\section*{Pople's second-order free energy of a multipolar fluid}

I consider $N$ identical, rigid, nonpolarisable linear molecules in a volume $V$, treated classically in the thermodynamic limit, with $\rho=N/V$ and $\beta=1/k_BT$. The potential energy is $U_0+W$. The reference part $U_0$ depends on the positions of the molecular centres and not on the orientations. It has an impenetrable core, and I take its fluid to be homogeneous and isotropic, with pair distribution $g_0(r)$. The perturbation $W=\sum_{i<j}u_{ij}$ is the electrostatic energy of point dipoles and point quadrupoles at the centres.

I use Gaussian units; in SI each product of two moments is divided by $4\pi\varepsilon_0$. For a neutral molecule with charges $q_a$ at coordinates $z_a$ on its axis, measured from the centre, I define
\begin{equation}
\mu=\sum_a q_az_a,\qquad Q=\sum_a q_az_a^2 .
\end{equation}
This is the convention $Q=\tfrac12\sum_a q_a(3z_a^2-r_a^2)$ for charges on the axis.

\subsection*{Problem 1. The pair energy}

Find the dipole and quadrupole terms in the energy of two molecules with unit axis vectors $\mathbf e_1$, $\mathbf e_2$, when the vector from centre 1 to centre 2 is $r\mathbf n$.

\paragraph{Solution.}
I write $c_i=\mathbf e_i\cdot\mathbf n$ and $c_{12}=\mathbf e_1\cdot\mathbf e_2$. The inverse distance between the point $z$ on axis 1 and the point $z'$ on axis 2 is
\begin{equation}
\left[r^2+z^2+z'^2+2r(z'c_2-zc_1)-2zz'c_{12}\right]^{-1/2}
=\sum_{l,l'\ge0}\frac{z^l z'^{\,l'}}{r^{l+l'+1}}\,\Phi_{ll'}
\end{equation}
for $r>|z|+|z'|$. The binomial series gives
\begin{equation}
\begin{aligned}
\Phi_{11}&=c_{12}-3c_1c_2,\\
\Phi_{12}&=\tfrac32\left[c_1(5c_2^2-1)-2c_2c_{12}\right],\\
\Phi_{21}&=-\tfrac32\left[c_2(5c_1^2-1)-2c_1c_{12}\right],\\
\Phi_{22}&=\tfrac34\left[1-5c_1^2-5c_2^2+2c_{12}^2-20c_1c_2c_{12}+35c_1^2c_2^2\right].
\end{aligned}
\end{equation}
I multiply by the two charges and sum over both molecules. Neutrality removes the terms with $l=0$ or $l'=0$, and my model has no moments beyond $Q$. That leaves
\begin{equation}\label{eq:pair}
u=\frac{\mu^2}{r^3}\Phi_{11}+\frac{\mu Q}{r^4}\left(\Phi_{12}+\Phi_{21}\right)+\frac{Q^2}{r^5}\Phi_{22}.
\end{equation}

\subsection*{Problem 2. Averages over orientations}

Show that $u$ vanishes on averaging uniformly over the orientation of either molecule, with the other held fixed. Then find the mean of $u^2$ over both orientations.

\paragraph{Solution.}
With $\mathbf n$ as polar axis, $s_i=(1-c_i^2)^{1/2}$ and $\phi$ the difference of the azimuths, I have $c_{12}=c_1c_2+s_1s_2\cos\phi$. In terms of $P_2(c)=(3c^2-1)/2$,
\begin{equation}
\begin{aligned}
\Phi_{11}&=-2c_1c_2+s_1s_2\cos\phi,\\
\Phi_{12}&=3c_1P_2(c_2)-3s_1s_2c_2\cos\phi,\\
\Phi_{21}&=-3c_2P_2(c_1)+3s_1s_2c_1\cos\phi,\\
\Phi_{22}&=6P_2(c_1)P_2(c_2)-12s_1c_1s_2c_2\cos\phi+\tfrac34s_1^2s_2^2\cos2\phi .
\end{aligned}
\end{equation}
A uniform orientation has $c_i$ uniform on $[-1,1]$ and a uniform azimuth. The azimuthal average removes the terms in $\cos\phi$ and $\cos2\phi$. Each remaining term contains $c_1$ or $P_2(c_1)$, both of zero mean, and the same holds for molecule 2. Hence
\begin{equation}\label{eq:zero}
\langle u\rangle_{\mathbf e_1}=\langle u\rangle_{\mathbf e_2}=0 .
\end{equation}

For the square I first use parity. Reversing $\mathbf e_1$ multiplies $\Phi_{ll'}$ by $(-1)^l$, and reversing $\mathbf e_2$ multiplies it by $(-1)^{l'}$. The four functions have four different pairs of parities, so the product of any two different ones averages to zero.

Within each square the different harmonics of $\phi$ are orthogonal, and $\cos^2\phi$ and $\cos^22\phi$ have mean $1/2$. The polar averages I need are
\begin{equation}
\langle c^2\rangle=\tfrac13,\quad \langle s^2\rangle=\tfrac23,\quad \langle P_2^2\rangle=\tfrac15,\quad \langle s^2c^2\rangle=\tfrac2{15},\quad \langle s^4\rangle=\tfrac8{15}.
\end{equation}
Term by term they give
\begin{equation}
\begin{aligned}
\langle\Phi_{11}^2\rangle&=\tfrac49+\tfrac29=\tfrac23,\\
\langle\Phi_{12}^2\rangle=\langle\Phi_{21}^2\rangle&=\tfrac35+\tfrac25=1,\\
\langle\Phi_{22}^2\rangle&=\tfrac{36}{25}+\tfrac{32}{25}+\tfrac2{25}=\tfrac{14}5 .
\end{aligned}
\end{equation}
With Eq.~\eqref{eq:pair} I obtain
\begin{equation}\label{eq:msq}
\langle u^2\rangle_{\mathbf e_1\mathbf e_2}=\frac{2\mu^4}{3r^6}+\frac{2\mu^2Q^2}{r^8}+\frac{14Q^4}{5r^{10}} .
\end{equation}

\subsection*{Problem 3. Expansion of the free energy}

Expand the Helmholtz free energy to second order in $W$. Show that the first-order term vanishes and that the second-order term is a pair integral.

\paragraph{Solution.}
I replace $W$ by $\lambda W$, where $\lambda$ counts orders and is set to 1 afterwards. The kinetic factors cancel in the ratio of the two partition functions, so
\begin{equation}
A-A_0=-\frac1\beta\ln\left\langle e^{-\beta\lambda W}\right\rangle_0=\lambda A_1+\lambda^2A_2+O(\lambda^3),
\end{equation}
where $\langle\cdots\rangle_0$ is the average in the reference fluid. Expanding the exponential and then the logarithm gives
\begin{equation}
A_1=\langle W\rangle_0,\qquad A_2=-\frac\beta2\left(\langle W^2\rangle_0-\langle W\rangle_0^2\right).
\end{equation}
Since $U_0$ contains no angles, the orientations in the reference fluid are uniform, independent of one another and independent of the positions. I can therefore average over them first, at fixed positions. By Eq.~\eqref{eq:zero} every $u_{ij}$ averages to zero, and $A_1=0$.

The square $W^2$ is a sum of products $u_{ij}u_{kl}$. If the two pairs differ, whether they share one molecule or none, some molecule occurs in one factor and not in the other. Averaging over its orientation removes the product, again by Eq.~\eqref{eq:zero}. The squares $u_{ij}^2$ survive. The mean number of pairs with separation in $d^3r$ is $\tfrac12N\rho g_0(r)\,d^3r$, so
\begin{equation}\label{eq:pairint}
\frac{\beta A_2}{N}=-\frac{\beta^2\rho}{4}\int g_0(r)\,\langle u^2\rangle_{\mathbf e_1\mathbf e_2}\,d^3r .
\end{equation}

\subsection*{Problem 4. Pople's formula}

Express $A_2$ through radial integrals of $g_0$. Find the corresponding entropy and energy when $g_0$ does not depend on temperature at fixed density.

\paragraph{Solution.}
I define
\begin{equation}
J_n=\int g_0(r)\,r^{-n}\,d^3r .
\end{equation}
These integrals converge for $n>3$, because $g_0$ vanishes in the core and tends to 1 at large $r$. Inserting Eq.~\eqref{eq:msq} in Eq.~\eqref{eq:pairint} gives the result:
\begin{equation}\label{eq:pople}
A_1=0,\qquad
\frac{\beta A_2}{N}=-\beta^2\rho\left[\frac{\mu^4J_6}{6}+\frac{\mu^2Q^2J_8}{2}+\frac{7Q^4J_{10}}{10}\right].
\end{equation}
Each $J_n$ is positive, so the moments lower the free energy at this order, whatever the signs of $\mu$ and $Q$. If $g_0$ is independent of $T$, then $A_2\propto1/T$ at fixed density, and the contributions to entropy and internal energy are
\begin{equation}\label{eq:thermo}
S_2=-\frac{\partial A_2}{\partial T}=\frac{A_2}{T},\qquad E_2=A_2+TS_2=2A_2 .
\end{equation}

\subsection*{Problem 5. The integrals for hard spheres}

Evaluate $J_6$, $J_8$ and $J_{10}$ for hard spheres of diameter $\sigma$, with $g_0$ taken to first order in the packing fraction $\eta=\pi\rho\sigma^3/6$. Specialise Eq.~\eqref{eq:pople} to $\mu=0$.

\paragraph{Solution.}
I set $x=r/\sigma$. The virial expansion gives $g_0=0$ for $x<1$ and $g_0=1+\rho v$ for $x>1$, where $v$ is the overlap volume of two spheres of radius $\sigma$ with centres $r$ apart. It vanishes for $x>2$. For $x<2$ it consists of two equal caps:
\begin{equation}
v=2\pi\sigma^3\int_{x/2}^1(1-t^2)\,dt=\frac{4\pi\sigma^3}{3}\left(1-\frac{3x}4+\frac{x^3}{16}\right).
\end{equation}
Since $4\pi\rho\sigma^3/3=8\eta$, I find
\begin{equation}\label{eq:Jn}
J_n=\frac{4\pi\sigma^{3-n}}{n-3}\,(1+b_n\eta),\qquad
b_n=8(n-3)\int_1^2\left(1-\frac{3x}4+\frac{x^3}{16}\right)x^{2-n}\,dx .
\end{equation}
Integration of the powers gives $b_6=\tfrac14+\tfrac32\ln2=1.290$, $b_8=1.656$ and $b_{10}=1.867$.

For $\mu=0$ I abbreviate $b=b_{10}$ and substitute $\rho=6\eta/\pi\sigma^3$ in Eq.~\eqref{eq:pople}:
\begin{equation}\label{eq:quad}
\frac{\beta A_2}{N}=-K\eta(1+b\eta),\qquad K=\frac{12}5\left(\frac{T_Q}{T}\right)^2,\qquad k_BT_Q=\frac{Q^2}{\sigma^5}.
\end{equation}
The pressure contribution $P_2=\rho^2\,\partial(A_2/N)/\partial\rho$ is then
\begin{equation}\label{eq:P2}
P_2=-\rho k_BT\,K\eta(1+2b\eta).
\end{equation}

\subsection*{Problem 6. The critical point of a quadrupolar model}

Add a spherical attraction to the hard-sphere reference and find the conditions for the critical point of $A_0+A_2$ with $\mu=0$.

\paragraph{Solution.}
I take the attraction in the Kac limit of infinite range and vanishing strength. In a homogeneous state it adds $-k_BT_a\eta$ to $A_0/N$, with a constant $T_a$, and leaves $g_0$ that of the hard spheres. For their free energy I adopt the Carnahan--Starling form. Together with Eq.~\eqref{eq:quad}, and with $\tau=T_a/T$, this defines my model:
\begin{equation}
\frac{\beta A}{N}=C(T)+\ln\eta+\frac{4\eta-3\eta^2}{(1-\eta)^2}-\tau\eta-K\eta(1+b\eta),
\end{equation}
where $C(T)$ is independent of density. The reduced pressure $p=\beta P\pi\sigma^3/6$ equals $\eta^2\,\partial(\beta A/N)/\partial\eta$, or
\begin{equation}\label{eq:eos}
p=H(\eta)-\tau\eta^2-K(\eta^2+2b\eta^3),\qquad H=\frac{\eta(1+\eta+\eta^2-\eta^3)}{(1-\eta)^3}.
\end{equation}
At the critical point the first and second derivatives of $p$ with respect to $\eta$ vanish:
\begin{equation}
\begin{aligned}
H'&=\frac{1+4\eta+4\eta^2-4\eta^3+\eta^4}{(1-\eta)^4}=2\tau\eta+K(2\eta+6b\eta^2),\\
H''&=\frac{8+20\eta-4\eta^2}{(1-\eta)^5}=2\tau+K(2+12b\eta).
\end{aligned}
\end{equation}
These conditions are linear in $K$ and $\tau$. Subtracting the first from $\eta$ times the second eliminates $\tau$, and I get
\begin{equation}\label{eq:crit}
K(\eta)=\frac{\eta H''-H'}{6b\eta^2},\qquad \tau(\eta)=\frac{H''}2-K(\eta)(1+6b\eta).
\end{equation}
Both must belong to the same temperature. The critical packing fraction $\eta_c$ is therefore the root, with $\tau>0$, of
\begin{equation}\label{eq:root}
K(\eta)=\frac{12}5\left(\frac{T_Q}{T_a}\right)^2\tau(\eta)^2 ,
\end{equation}
and the critical temperature is $T_c=T_a/\tau(\eta_c)$.

\subsection*{Problem 7. A model of CO$_2$ near its critical point}

Represent CO$_2$ by the model of Problem 6, with the assumed parameters $\mu=0$, $Q=-4.3$~D\,\AA, $\sigma=3.5$~\AA\ and $T_a=2300$~K. Locate the model's critical point with and without the quadrupole. Then find the quadrupolar contributions to free energy, internal energy and pressure at the critical density and $T=310$~K.

\paragraph{Solution.}
Without the quadrupole, $K=0$ and Eq.~\eqref{eq:crit} requires $\eta H''=H'$. This puts the critical point of the reference fluid at $\eta=0.130$ and $T=217$~K.

With the quadrupole, $T_Q=255$~K. Solving Eq.~\eqref{eq:root} numerically, I obtain
\begin{equation}
\eta_c=0.148,\qquad \rho_c=6.58\ \mathrm{nm}^{-3},\qquad T_c=303\ \mathrm{K}.
\end{equation}
The second-order term thus raises the critical temperature by 86~K. The new critical point lies above that of the reference, so the reference fluid is homogeneous there, as I required for Eq.~\eqref{eq:pople}.

The state to be evaluated has $T/T_c=1.02$. Its coupling is $\beta Q^2/\sigma^5=0.823$, so that $K=1.62$, and Eq.~\eqref{eq:Jn} gives $\sigma^7J_{10}=2.29$. Pople's formula yields
\begin{equation}
\frac{\beta A_2}{N}=-\frac7{10}\,\beta^2\rho_c\,Q^4J_{10}=-0.306.
\end{equation}
Per mole this is a free energy of $-0.789$~kJ/mol and, by Eq.~\eqref{eq:thermo}, an internal energy of $-1.58$~kJ/mol.

Equation~\eqref{eq:eos} with $K=0$ gives the reference pressure $P_0=22.2$~MPa, and Eq.~\eqref{eq:P2} gives $P_2=-10.5$~MPa. For the model with these assumed parameters, taken to second order in $W$ and with $g_0$ to first order in density, the quadrupole therefore cancels 47\,\% of the reference pressure and leaves $P=11.7$~MPa.

To follow this cancellation away from the critical density, I plot $P_0$, $P_2$ and their sum from Eq.~\eqref{eq:eos} against $\eta$ at $T=310$~K, with the same assumed $Q$, $\sigma$ and $T_a$. The reference fluid is far above its own critical temperature, and its pressure rises steadily. The negative quadrupolar term grows in magnitude with density and makes the total isotherm nearly flat around $\eta_c=0.148$, as expected at $T/T_c=1.02$.

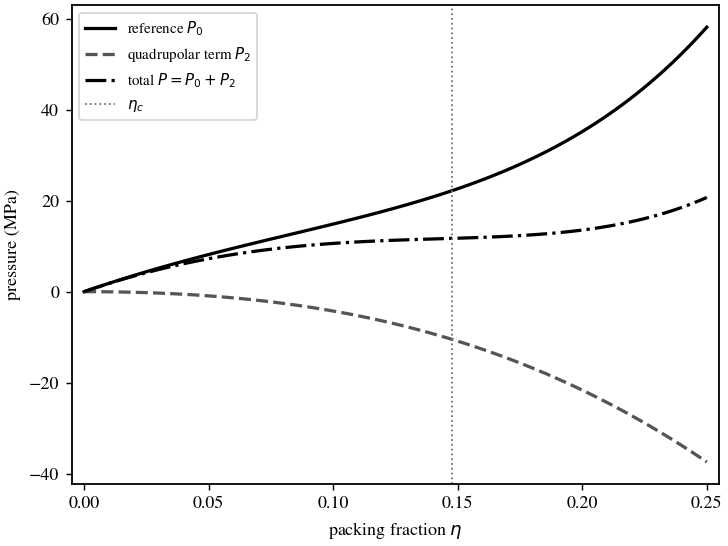

